## Miscorrection of double errors by a single-error-correcting code

### Premises and conventions

A memory word occupies $n$ cells, check bits included. Its contents form a binary column vector $x$, and all additions of bits and bit vectors are modulo 2. A single-error-correcting (SEC) code is specified by an $r\times n$ parity-check matrix

$$H=(h_1,h_2,\dots,h_n),$$

whose columns are distinct nonzero $r$-bit vectors. Such columns exist when $n\le 2^r-1$. The codewords are the solutions of $Hx=0$. The weight of a vector is its number of ones, and $A_3$ is the number of codewords of weight 3. Take $n\ge 3$.

If a codeword $x$ was stored and $y=x+e$ is read, the ones of $e$ mark the wrong bits. The decoder computes the syndrome

$$s=Hy=Hx+He=He$$

and follows three rules:

1. If $s=0$, it leaves the word unchanged.
2. If $s=h_k$ for some $k$, it inverts bit $k$.
3. If $s$ is nonzero and equals no column, it leaves the word unchanged and reports an uncorrectable error.

The second rule is unambiguous because the columns are distinct. A single error in bit $i$ gives $s=h_i$, so the decoder inverts bit $i$ and restores the codeword.

The quantity sought is the fraction $f$ of the $\binom n2$ double-error patterns that the decoder turns into triple errors. Each pair of positions counts equally, and check bits count like data bits. Equivalently, $f$ is the conditional probability of miscorrection, given exactly two errors at a uniformly distributed pair of positions.

### What the decoder does with two errors

Let bits $i$ and $j$ be wrong, with $i\ne j$. The syndrome is

$$s=h_i+h_j.$$

It is nonzero because $h_i\ne h_j$. Rule 1 therefore does not apply, and the outcome depends on whether $s$ is a column of $H$.

Suppose that $s=h_k$. Then $k\ne i$, since $h_i+h_j=h_i$ would require $h_j=0$. In the same way $k\ne j$, since $h_i+h_j=h_j$ would require $h_i=0$. The decoder thus inverts a third bit, which was correct. Three bits are now wrong, and the result is a codeword, because its syndrome is

$$h_i+h_j+h_k=0.$$

If $s$ is not a column, rule 3 applies: the two errors remain and are reported. A double error is therefore either miscorrected into a triple error or detected.

### Counting through the codewords of weight three

A vector with ones at exactly the three positions $i,j,k$ is a codeword if and only if $h_i+h_j+h_k=0$. Modulo 2, this condition is the same as $h_i+h_j=h_k$. Hence the pair $\{i,j\}$ is miscorrected if and only if it lies in the support of a codeword of weight 3.

Two facts turn this statement into a count.

- Each codeword of weight 3 contains three pairs of positions, and each of these pairs is miscorrected to the remaining position.
- No pair belongs to two such codewords. If $\{i,j,k\}$ and $\{i,j,l\}$ were both supports, then $h_k=h_i+h_j=h_l$, and distinctness of the columns would give $k=l$.

There are consequently $3A_3$ miscorrected pairs, each counted once. Division by the number of all pairs gives

$$\boxed{f=\frac{3A_3}{\binom n2}=\frac{6A_3}{n(n-1)}}$$

for any particular SEC code with the stated decoder.

### Average over random columns

Now let the code itself be random. The ordered list $(h_1,\dots,h_n)$ is drawn uniformly from all lists of $n$ distinct nonzero $r$-bit vectors. Angle brackets denote the average over this ensemble. Let $I_{ij}$ equal 1 if the pair $\{i,j\}$ is miscorrected and 0 otherwise. By linearity of the average,

$$\langle f\rangle=\frac{1}{\binom n2}\sum_{i<j}\langle I_{ij}\rangle .$$

Fix a pair $\{i,j\}$ and condition on $h_i=a$ and $h_j=b$. The other $n-2$ columns are then a uniformly drawn list of distinct vectors from the set

$$Q=\{\text{nonzero } r\text{-bit vectors}\}\setminus\{a,b\},\qquad |Q|=2^r-3.$$

The syndrome $a+b$ belongs to $Q$: it is nonzero because $a\ne b$, it differs from $a$ because $b\ne0$, and it differs from $b$ because $a\ne0$.

By symmetry, each remaining column equals this particular member of $Q$ with probability $1/(2^r-3)$. For different columns these events exclude one another, since two columns cannot coincide. Their probabilities therefore add:

$$\langle I_{ij}\rangle=\sum_{k\ne i,j}\frac{1}{2^r-3}=\frac{n-2}{2^r-3}.$$

The result does not depend on $a$ and $b$, so it also holds without the conditioning. It does not depend on the pair either, so the average over pairs leaves it unchanged:

$$\boxed{\langle f\rangle=\frac{n-2}{2^r-3}}$$

Because every pair has the same ensemble average, this second result also holds for a nonuniform distribution of error pairs, provided that distribution is independent of the drawn columns.

### Check by counting triples

The same average follows from $\langle A_3\rangle$. Write $N=2^r-1$ for the number of nonzero vectors. An ordered choice of two distinct nonzero vectors fixes a third, their sum, which is nonzero and different from both. Each unordered zero-sum triple arises from six ordered choices, so there are $N(N-1)/6$ such triples.

A given triple is contained in the random set of $n$ columns with probability

$$\frac{\binom{N-3}{n-3}}{\binom Nn}=\frac{n(n-1)(n-2)}{N(N-1)(N-2)}.$$

Multiplication by the number of triples gives

$$\langle A_3\rangle=\frac{n(n-1)(n-2)}{6(N-2)}.$$

Inserting this into $\langle f\rangle=6\langle A_3\rangle/[n(n-1)]$ yields $(n-2)/(N-2)$, which is the result above. At full length, $n=N$, the fraction equals 1: every nonzero syndrome is then a column, and every double error is miscorrected.

### A lower bound for individual codes

The average does not fix the value for a particular code, but the number of unused syndromes limits how small that value can be. Fix position $i$. As $j$ runs over the other positions, the $n-1$ syndromes $h_i+h_j$ are distinct and nonzero. At most $2^r-1-n$ of them can be detected, since this is the number of nonzero vectors that are not columns. At least

$$(n-1)-(2^r-1-n)=2n-2^r$$

partners $j$ therefore lead to miscorrection. Summing over $i$ counts each pair twice, so there are at least $n(2n-2^r)/2$ miscorrected pairs, and

$$f\ge\frac{2n-2^r}{n-1}.$$

For $2n>2^r$ this bound is positive, and no choice of columns removes miscorrection.

### Numerical illustration: a (38,32) code in an embedded SRAM

Consider an embedded SRAM word with 32 data bits and 38 cells in total. It has $r=n-k=$ 6 check bits and 703 possible double-error patterns. Any choice of 38 distinct nonzero columns has full row rank here: a proper subspace of the syndrome space contains at most $2^{r-1}-1=$ 31 nonzero vectors, which is too few. Every member of the ensemble thus encodes exactly 32 data bits.

The ensemble average is

$$\langle f\rangle=\frac{n-2}{2^r-3}=0.590,$$

with $\langle A_3\rangle=$ 138.3. The lower bound for every individual code is $f\ge$ 0.324.

An explicit code shows how the choice of columns matters. Let $u_1,\dots,u_6$ be the unit vectors of the syndrome space. Use as columns all $2^{r-1}$ vectors of odd weight, together with the six vectors of even weight

$$u_1+u_2,\; u_2+u_3,\; u_3+u_4,\; u_4+u_5,\; u_5+u_6,\; u_6+u_1.$$

These are 38 distinct nonzero columns. The unit vectors are among them and serve as the columns of the check bits.

To find $A_3$, note that the parity of the weight is additive under addition modulo 2. A zero-sum triple therefore contains either two odd-weight columns or none.

- **Two odd-weight columns.** For each even-weight column $g$, the map $v\mapsto v+g$ groups the $2^{r-1}$ odd-weight vectors into $2^{r-2}$ pairs whose sum is $g$. The six even-weight columns give $6\cdot2^{r-2}$ triples.
- **No odd-weight column.** Place the indices 1 to 6 on a ring. Two of the six even-weight columns that share an index add up to $u_a+u_b$ with $a$ and $b$ two steps apart on the ring, which is not a column. Two that share no index add up to a vector of weight 4, which is not a column either. There are no such triples.

Hence $A_3=6\cdot2^{r-2}=$ 96, and

$$f=\frac{3A_3}{\binom n2}=0.410.$$

Of the 703 double errors, 288 become triple errors and 415 are detected. For example, errors in the check bits with columns $u_1$ and $u_2$ produce the syndrome $u_1+u_2$, and the decoder inverts a correct data bit. Errors in the check bits with columns $u_1$ and $u_3$ produce $u_1+u_3$, which is not a column, and are reported. This code lies below the ensemble average and above the lower bound.

The fraction of double errors that are miscorrected is plotted against the word length $n$ at fixed $r=$ 6, with the lower bound drawn as zero where its formula is negative. The ensemble average rises linearly, whereas the bound leaves zero only above $n=$ 32 and then climbs to meet the average at full length, $n=$ 63, where every double error is miscorrected. The point marks the explicit code with 38 columns, which lies between the two curves.

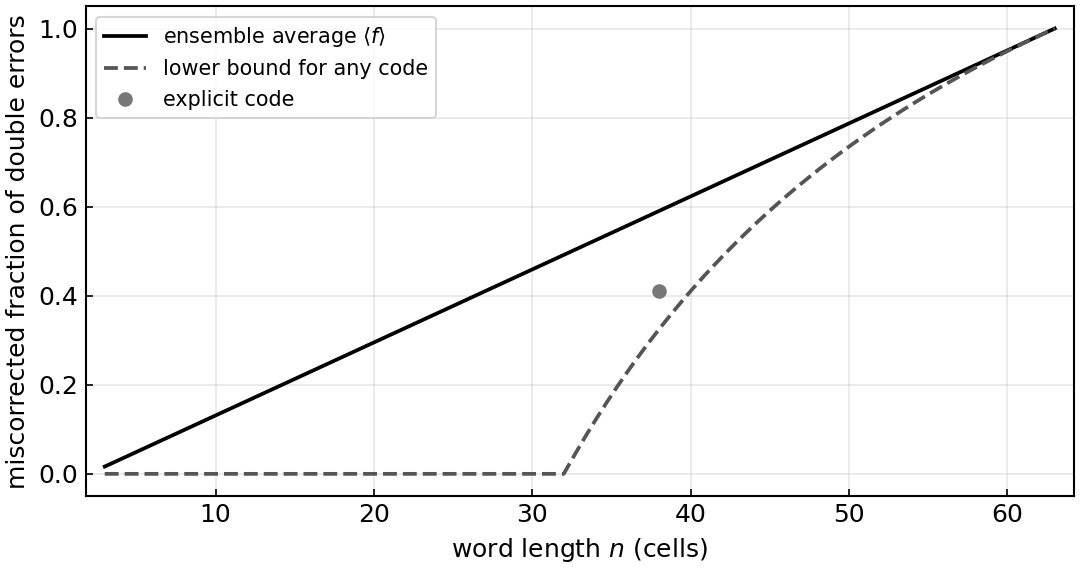

